\section*{Refitting a SiC epitaxy thickness map inside an edge exclusion}

\subsection*{Problem}

The thickness of an epitaxial layer on a SiC wafer of diameter 150~mm is described over the full disk of radius $R$ by
\begin{equation}
t(\rho)=a_1+a_4Z_4(\rho)+a_{11}Z_{11}(\rho),\qquad \rho=\frac{r}{R},
\label{eq:map}
\end{equation}
with the bow and fourth-order radial functions
\begin{equation}
Z_4(\rho)=\sqrt3\,(2\rho^2-1),\qquad
Z_{11}(\rho)=\sqrt5\,(6\rho^4-6\rho^2+1).
\label{eq:zern}
\end{equation}
The coefficients are
\begin{equation}
a_1=12000\,\mathrm{nm},\qquad a_4=20\,\mathrm{nm},\qquad a_{11}=60\,\mathrm{nm}.
\end{equation}
Here ``bow'' names the parabolic part of the layer thickness, and a positive $a_4$ means a contribution that is thicker at the edge than at the centre.

An edge exclusion of width $w=5$~mm is now applied. The map is refitted by least squares, with equal weight per unit area, on the concentric disk of radius $eR$. The same functions are used, with their argument rescaled to $s=r/(eR)$.

\begin{enumerate}
\item Find the new coefficients $a_1'$, $a_4'$ and $a_{11}'$.
\item Find the exclusion width at which the refitted bow coefficient is zero.
\end{enumerate}

\subsection*{Step 1: What does orthonormal mean here?}

For a function of radius alone, the area average over a unit disk is
\begin{equation}
\langle f\rangle=\frac{1}{\pi}\int_0^{2\pi}\!\!\int_0^1 f(s)\,s\,ds\,d\theta=\int_0^1 f(s)\,2s\,ds .
\end{equation}
With this average,
\begin{equation}
\langle Z_4^2\rangle=\langle Z_{11}^2\rangle=1,\qquad
\langle Z_4\rangle=\langle Z_{11}\rangle=\langle Z_4Z_{11}\rangle=0 .
\end{equation}
The functions are dimensionless, so every coefficient is a thickness in nm.

\subsection*{Step 2: Predict the sign}

\textbf{Pause and predict.} Suppose that the map contained $Z_{11}$ with a positive coefficient and no bow at all. After the rim is removed, would the fit report a positive bow, a negative bow or none?

\textbf{Answer.} Put $u=\rho^2$. Equal intervals of $u$ cover equal areas, because $2\pi r\,dr=\pi R^2\,du$. The bow function is a straight line in $u$, and the fourth-order function is proportional to the parabola
\begin{equation}
p(u)=6u^2-6u+1 .
\end{equation}
On the full disk, $p(0)=p(1)=1$, and the best straight line is level. On the reduced disk, $u$ ends at $e^2$, where
\begin{equation}
p(e^2)=1-6e^2(1-e^2)<p(0).
\end{equation}
A parabola minus its chord is symmetric about the middle of the interval, so the best line has the slope of the chord:
\begin{equation}
\frac{p(e^2)-p(0)}{e^2}=-6(1-e^2).
\end{equation}
The slope is negative. The trimmed fourth-order term therefore supplies a negative bow.

\subsection*{Step 3: Rewrite the map on the smaller disk}

\textbf{Pause and predict.} Insert $\rho=es$ into $Z_4$ and $Z_{11}$. Which powers of $s$ appear, and are the three original functions enough to represent them?

\textbf{Answer.} The powers are $s^0$, $s^2$ and $s^4$, and the three functions suffice. With the abbreviations
\begin{equation}
P_2(s)=2s^2-1,\qquad P_4(s)=6s^4-6s^2+1,
\end{equation}
the powers can be written as
\begin{equation}
2s^2=P_2+1,\qquad 6s^4=P_4+6s^2-1=P_4+3P_2+2 .
\end{equation}
The bow polynomial becomes
\begin{equation}
2e^2s^2-1=e^2P_2-(1-e^2),
\end{equation}
and the fourth-order polynomial becomes
\begin{equation}
6e^4s^4-6e^2s^2+1=e^4P_4-3e^2(1-e^2)P_2+(1-e^2)(1-2e^2).
\end{equation}
The rewritten map matches the thickness at every point of the smaller disk. Its least-squares residual is zero, and since the three functions are linearly independent, its coefficients are the refitted ones.

\subsection*{Step 4: Collect the coefficients}

\textbf{Pause and predict.} The function $Z_4(s)$ equals $\sqrt3\,P_2(s)$, while the $P_2$ produced by $Z_{11}$ carries a factor $\sqrt5$. What numerical factor will multiply $a_{11}$ in the new bow coefficient?

\textbf{Answer.} Matching the terms in $P_2$ gives
\begin{equation}
\sqrt3\,a_4'=\sqrt3\,e^2a_4-3\sqrt5\,e^2(1-e^2)a_{11}.
\end{equation}
Since $3\sqrt5/\sqrt3=\sqrt{15}$,
\begin{equation}
a_4'=e^2\left[a_4-\sqrt{15}\,(1-e^2)\,a_{11}\right].
\label{eq:bow}
\end{equation}
The terms in $P_4$ and the constants give
\begin{equation}
a_{11}'=e^4a_{11},
\label{eq:fourth}
\end{equation}
\begin{equation}
a_1'=a_1-(1-e^2)\left[\sqrt3\,a_4-\sqrt5\,(1-2e^2)\,a_{11}\right].
\label{eq:mean}
\end{equation}
These formulas rest on the form of the map in Eq.~(\ref{eq:map}), which has no radial term above fourth order, and on a concentric smaller disk.

\subsection*{Step 5: Put in the numbers}

The wafer radius is $R=75$~mm, so
\begin{equation}
e=\frac{R-w}{R}=\frac{70\,\mathrm{mm}}{75\,\mathrm{mm}}=0.9333,\qquad e^2=0.8711.
\end{equation}

\textbf{Pause and predict.} Scaling the old bow by $e^2$ alone would give 17.4~nm. Will the fourth-order contribution reduce this value, or reverse its sign?

\textbf{Answer.} Equation~(\ref{eq:bow}) gives
\begin{equation}
a_4'=0.8711\left[20\,\mathrm{nm}-\sqrt{15}\,(0.1289)(60\,\mathrm{nm})\right]=-8.67\,\mathrm{nm}.
\end{equation}
The sign reverses. The other two coefficients are
\begin{equation}
a_{11}'=(0.7588)(60\,\mathrm{nm})=45.5\,\mathrm{nm},\qquad
a_1'=11982.7\,\mathrm{nm}.
\end{equation}
The layer itself has not changed. The reversal comes from dividing the same thickness profile into functions that are orthonormal on a smaller disk.

\subsection*{Step 6: Find the exclusion that cancels the bow}

\textbf{Pause and predict.} The bow is positive without exclusion and negative at $w=5$~mm. Where must its zero lie?

\textbf{Answer.} It lies between these two widths, because $a_4'$ is continuous in $e$. Setting the bracket in Eq.~(\ref{eq:bow}) to zero gives
\begin{equation}
e_0=\sqrt{1-\frac{a_4}{\sqrt{15}\,a_{11}}}=0.9560,
\end{equation}
\begin{equation}
w_0=R(1-e_0)=(75\,\mathrm{mm})(1-0.9560)=3.30\,\mathrm{mm}.
\end{equation}
For this map, an exclusion narrower than $w_0$ leaves a positive bow coefficient, and a wider one makes it negative.

The exclusion width $w$ is varied in the figure, which shows the refitted coefficients $a_4'$ and $a_{11}'$ for fixed $R=75$~mm, $a_4=20$~nm and $a_{11}=60$~nm. The bow coefficient falls through zero at $w_0$, while the fourth-order coefficient decreases but stays positive over the plotted range.

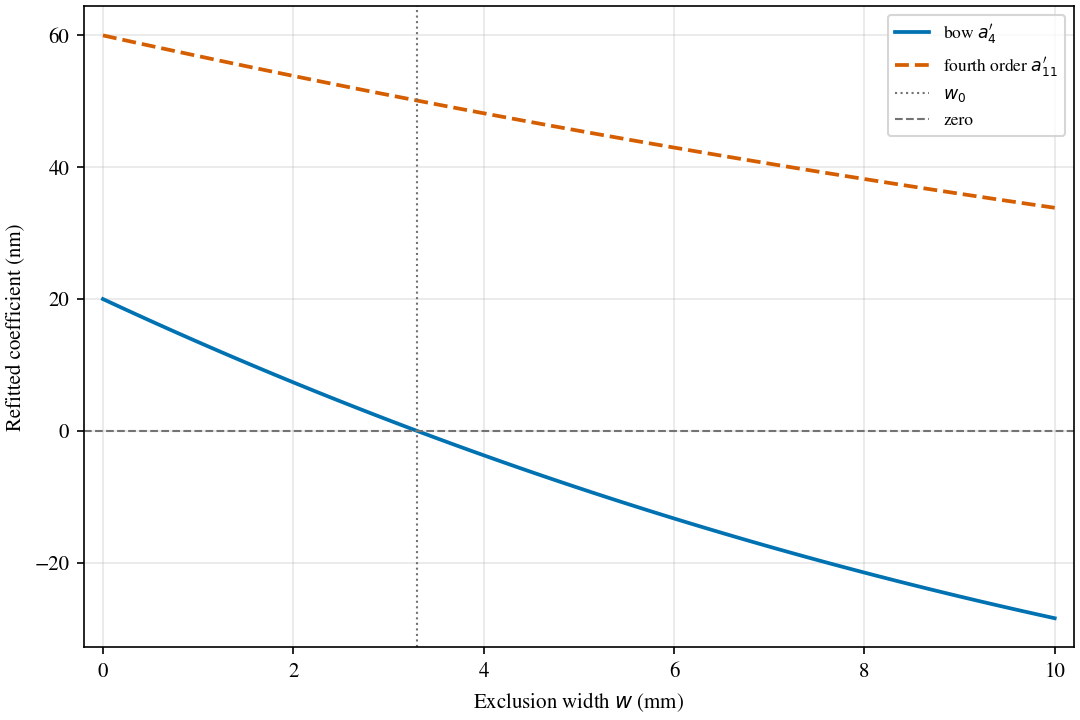

\subsection*{Step 7: Check the refit against the original map}

\textbf{Pause and predict.} Which thickness should the old and new coefficients give at the wafer centre?

\textbf{Answer.} They must agree, since both describe the same layer. At $r=0$, $Z_4=-\sqrt3$ and $Z_{11}=\sqrt5$ on either disk, so
\begin{equation}
a_1-\sqrt3\,a_4+\sqrt5\,a_{11}=12099.5\,\mathrm{nm},
\end{equation}
\begin{equation}
a_1'-\sqrt3\,a_4'+\sqrt5\,a_{11}'=12099.5\,\mathrm{nm}.
\end{equation}
At the new fitting edge, $r=eR$, the refitted functions have $s=1$ and the original ones have $\rho=e$. Both sets of coefficients give 12069.5~nm there.

\subsection*{Result}

With the exclusion of 5~mm, the bow coefficient changes from 20~nm to −8.67~nm, and the fourth-order coefficient from 60~nm to 45.5~nm. The mean thickness over the fitted disk is 11982.7~nm. The refitted bow vanishes at an exclusion width of 3.30~mm.